## How long is the diffusion length that my mesh produces?

I am modelling the n-type base of a gold-doped fast silicon diode. Holes enter at one end, diffuse without a field and recombine at a rate proportional to their excess concentration. My solver uses equal node spacings $h$, two-point fluxes, and a recombination term evaluated at each node and multiplied by the width of its box. The continuous problem has the diffusion length $L=\sqrt{D\tau}$. What decay length does the discrete problem have, how does it depend on $h$, and does the injected current have the same error?

---

## Answer

At the nodes, the discrete solution decays with the length

$$L_h=\frac{h}{2\,\operatorname{arsinh}\!\left(\dfrac{h}{2L}\right)}=L\left(1+\frac{h^2}{24L^2}+O(h^4/L^4)\right).$$

This length exceeds $L$ for every $h>0$. The injected current has a different error, derived below.

### Premises and the continuous solution

Let $p$ be the hole concentration, $p_0$ its uniform equilibrium value and $u=p-p_0$ the excess. The premises are:

1. The problem is one-dimensional and steady, and there is no field.
2. The diffusivity $D$ and the lifetime $\tau$ are positive constants.
3. The net recombination rate per volume is $u/\tau$.
4. The base occupies $0\le x\le W$. The injecting end has $u(0)=u_0>0$, and the far contact has $u(W)=0$.

The particle flux is $j=-D\,u'$, positive towards increasing $x$. Particle balance is $j'=-u/\tau$, so

$$u''=\frac{u}{L^2},\qquad L=\sqrt{D\tau}.$$

The solution that meets both end conditions is

$$u(x)=u_0\,\frac{\sinh[(W-x)/L]}{\sinh(W/L)}.$$

For $W\to\infty$ at fixed $x$ it becomes $u_0e^{-x/L}$, which is the sense in which $L$ is a decay length.

### The discrete balance

Place nodes at $x_i=ih$ for $i=0,\dots,N$, with $Nh=W$. The box of an interior node extends from $x_i-h/2$ to $x_i+h/2$.

Between two neighbouring nodes the scheme takes the flux as constant. Since $j=-Du'$, the concentration on that edge is then linear, and

$$j_{i+1/2}=-D\,\frac{u_{i+1}-u_i}{h}.$$

Integrating $j'=-u/\tau$ over the box gives $j_{i+1/2}-j_{i-1/2}$ on the left. On the right, lumping replaces the integral of $u$ over the box by $h\,u_i$. Hence

$$-D\,\frac{u_{i+1}-u_i}{h}+D\,\frac{u_i-u_{i-1}}{h}=-\frac{h\,u_i}{\tau}.$$

Multiplying by $-h/D$ and collecting terms gives the recurrence

$$u_{i+1}-(2+q)\,u_i+u_{i-1}=0,\qquad q=\frac{h^2}{D\tau}=\frac{h^2}{L^2}.$$

### Solving the recurrence

Insert $u_i=\lambda^i$ with $\lambda\neq0$ and divide by $\lambda^{i-1}$:

$$\lambda^2-(2+q)\lambda+1=0.$$

The discriminant is $(2+q)^2-4=q(q+4)$, which is positive. The two roots are therefore real and distinct. Their product is 1 and their sum is $2+q>0$, so both are positive and they can be written as $e^{\theta}$ and $e^{-\theta}$ with $\theta>0$. The sum of the roots then fixes $\theta$:

$$2\cosh\theta=2+q.$$

With $\cosh\theta-1=2\sinh^2(\theta/2)$ this becomes

$$4\sinh^2\frac{\theta}{2}=\frac{h^2}{L^2}.$$

Both $\theta$ and $h/L$ are positive, so the positive square root applies:

$$\theta=2\,\operatorname{arsinh}\frac{h}{2L}.$$

A second-order linear recurrence has a two-dimensional solution space. The sequences $e^{i\theta}$ and $e^{-i\theta}$ (here $i$ is the node index) are independent and span it. The combination with $u_N=0$ and the prescribed $u_0$ is

$$u_i=u_0\,\frac{\sinh[(N-i)\theta]}{\sinh(N\theta)}.$$

Define $L_h=h/\theta$. Then $i\theta=x_i/L_h$ and $N\theta=W/L_h$, so

$$u_i=u_0\,\frac{\sinh[(W-x_i)/L_h]}{\sinh(W/L_h)},\qquad L_h=\frac{h}{2\,\operatorname{arsinh}(h/2L)}.$$

The nodal values are those of the continuous solution with $L$ replaced by $L_h$. For $W\to\infty$ at fixed $h$ and $x_i$ they become $u_0e^{-x_i/L_h}$. This proves the closed form of the numerical diffusion length.

### Small spacing, and a bound for any spacing

Set $z=h/(2L)$, so that $L_h/L=z/\operatorname{arsinh}z$. From $\operatorname{arsinh}z=z-z^3/6+O(z^5)$,

$$\frac{L_h}{L}=\frac{1}{1-z^2/6+O(z^4)}=1+\frac{z^2}{6}+O(z^4)=1+\frac{h^2}{24L^2}+O(h^4/L^4).$$

The sign and size of the error can also be bounded without an expansion:

$$1<\frac{L_h}{L}<1+\frac{h^2}{24L^2}\qquad\text{for every }h>0.$$

**Lower bound.** The derivative of $\operatorname{arsinh}z$ is $1/\sqrt{1+z^2}$, which is below 1 for $z>0$. Since $\operatorname{arsinh}0=0$, it follows that $\operatorname{arsinh}z<z$, and $L_h>L$.

**Upper bound.** Consider

$$b(z)=\operatorname{arsinh}z-\frac{z}{1+z^2/6},\qquad b(0)=0.$$

With $y=z^2$, its derivative is

$$b'(z)=\frac{1}{\sqrt{1+y}}-\frac{1-y/6}{(1+y/6)^2}.$$

If $y\ge6$, the subtracted fraction is zero or negative, and $b'>0$. If $0<y<6$, use $\sqrt{1+y}<1+y/2$:

$$\left(1-\frac y6\right)\sqrt{1+y}<\left(1-\frac y6\right)\left(1+\frac y2\right)=\left(1+\frac y6\right)^2-\frac{y^2}{9}<\left(1+\frac y6\right)^2.$$

Dividing by $\sqrt{1+y}\,(1+y/6)^2$ shows again that $b'>0$. Thus $b(z)>0$ for $z>0$, which rearranges to $z/\operatorname{arsinh}z<1+z^2/6$.

The bound yields a mesh rule. To keep the relative error of the diffusion length below a tolerance $\varepsilon$, it suffices to choose

$$h\le L\sqrt{24\,\varepsilon}.$$

### The error of the profile grows with depth

For $W\to\infty$, the ratio of the discrete to the continuous excess at a node is

$$\frac{u_i}{u(x_i)}=\exp\!\left[x_i\left(\frac1L-\frac1{L_h}\right)\right].$$

The two bounds just proved give

$$0<\frac1L-\frac1{L_h}=\frac{L_h-L}{L\,L_h}<\frac{h^2}{24L^3}.$$

The exponent is positive and proportional to $x_i$. A fixed error in the decay length therefore becomes a relative concentration error that increases with distance from the injecting end.

### The injected current has a different error

The node at $x=0$ owns the half box $0\le x\le h/2$. The flux $J_h$ entering it must supply both the flux through its inner face and the lumped recombination inside it:

$$J_h=\frac{D(u_0-u_1)}{h}+\frac{h\,u_0}{2\tau}.$$

From the nodal solution and the subtraction formula for $\sinh[(N-1)\theta]$,

$$\frac{u_1}{u_0}=\cosh\theta-\coth(N\theta)\sinh\theta.$$

The recombination term is $(Du_0/h)(q/2)=(Du_0/h)(\cosh\theta-1)$. Adding the two contributions, the terms 1 and $\cosh\theta$ cancel:

$$J_h=\frac{Du_0}{h}\,\sinh\theta\,\coth(N\theta).$$

Finally, $\sinh\theta=2\sinh(\theta/2)\cosh(\theta/2)=(h/L)\sqrt{1+h^2/(4L^2)}$, so

$$J_h=\frac{Du_0}{L}\sqrt{1+\frac{h^2}{4L^2}}\;\coth\frac{W}{L_h}.$$

The continuous flux at $x=0$ is $J=(Du_0/L)\coth(W/L)$. Since $\coth$ decreases for positive argument and $L_h>L$, both changed factors raise the flux, and $J_h>J$. For $W\to\infty$ the ratio is

$$\frac{J_h}{J}=\sqrt{1+\frac{h^2}{4L^2}}=1+\frac{h^2}{8L^2}+O(h^4/L^4).$$

Its leading relative error is three times that of the diffusion length. Substituting $L_h$ for $L$ in $Du_0/L$ would predict a flux that is too small, so the current has to be computed from the discrete balance.

The plot below shows $J_h/J$ and $L_h/L$ against $h/L$ for $W\to\infty$, each with its leading expansion. Both ratios rise above 1 as the mesh coarsens, the current much faster: at $h=L$ the diffusion length is too large by 3.90 % and the current by 11.8 %. The expansions lie above the full results and separate from them visibly only on coarse meshes.

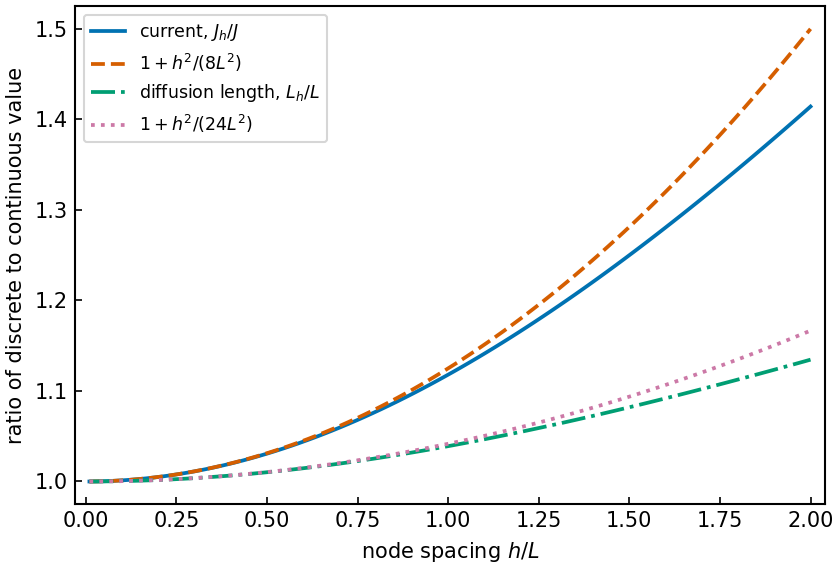

### Can an adjusted lifetime remove the error?

It can remove the error of the nodal profile. Replace $\tau$ in the scheme by a value $\tau_*$ for which $\theta=h/L$, with $L=\sqrt{D\tau}$ still the intended length. The relation $4\sinh^2(\theta/2)=h^2/(D\tau_*)$ requires

$$\tau_*=\frac{h^2}{4D\,\sinh^2(h/2L)}.$$

The nodal values then coincide with the continuous solution. The expression $J_h=(Du_0/h)\sinh\theta\coth(N\theta)$ still holds, now with $\theta=h/L$, and gives

$$\frac{J_h}{J}=\frac{\sinh(h/L)}{h/L}=1+\frac{h^2}{6L^2}+O(h^4/L^4).$$

The leading current error has increased from $h^2/(8L^2)$ to $h^2/(6L^2)$. The adjustment repairs the profile at the expense of the current.

### What lumping contributes

To isolate the effect of lumping, keep the same fluxes but distribute recombination with piecewise linear functions. Let $\varphi_i$ be 1 at node $i$, 0 at all other nodes, and linear between nodes. Weighting the balance with $\varphi_i$ replaces $h\,u_i$ by the integral of $\varphi_i u$. On one edge, the integral of the product of the two different functions is

$$h\int_0^1 s(1-s)\,ds=\frac h6,$$

and that of the square of one function is $h\int_0^1s^2\,ds=h/3$. Two edges meet at node $i$, so

$$h\,u_i\quad\longrightarrow\quad\frac h6\,(u_{i-1}+4u_i+u_{i+1}).$$

For $u_i=e^{-i\theta_c}$ and $S=4\sinh^2(\theta_c/2)=2\cosh\theta_c-2$, the balance reads

$$S=q\left(1+\frac S6\right),\qquad\text{so}\qquad S=\frac{q}{1-q/6}.$$

For $h<\sqrt6\,L$ this is positive, and the decay length is

$$L_c=\frac{h}{2\,\operatorname{arsinh}\!\left(\dfrac{h/2L}{\sqrt{1-h^2/(6L^2)}}\right)}.$$

With $z=h/(2L)$, the argument is $z(1-2z^2/3)^{-1/2}=z+z^3/3+O(z^5)$. Its arsinh is $z+z^3/3-z^3/6+O(z^5)=z(1+z^2/6)+O(z^5)$, and hence

$$L_c=L\left(1-\frac{h^2}{24L^2}+O(h^4/L^4)\right).$$

With identical fluxes, the distributed term shortens the decay length at leading order by as much as the lumped term lengthens it. The positive sign in $L_h$ thus belongs to the lumped form of recombination.

### Numbers for a gold-doped base

Take a model n-type silicon base with a gold concentration of 10¹⁵ cm⁻³. Its assumed hole diffusivity is 10 cm²/s, and its assumed hole capture coefficient is 10⁻⁷ cm³/s. The model takes every gold centre as available for hole capture with a fixed occupancy, so $1/\tau$ is the capture coefficient times the gold concentration. The results belong to this model.

The lifetime is $\tau=$ 10 ns, and the diffusion length is $L=$ 3.16 µm. The base is 30 µm long and is divided into 15 intervals of $h=$ 2 µm. Therefore $h/L=$ 0.632, $\theta=$ 0.622, and

- the numerical diffusion length is $L_h=$ 3.214 µm;
- its relative excess over $L$ is 1.62 %, while the leading term $h^2/(24L^2)$ gives 1.67 %.

At a depth of 20 µm the consequences are:

| Quantity | Continuous | Discrete | Relative excess |
|---|---|---|---|
| $u/u_0$ at that depth | 0.00179 | 0.00198 | 10.6 % |
| Injected flux in units of $Du_0/L$ | 1.000 | 1.049 | 4.88 % |

For a tolerance of 0.1 % on the diffusion length, the mesh rule gives $h\le$ 0.490 µm. Equal intervals across this base satisfy it from 62 intervals upward. With that number, the closed formula gives a relative excess of 0.0974 % in the diffusion length, which is within the tolerance.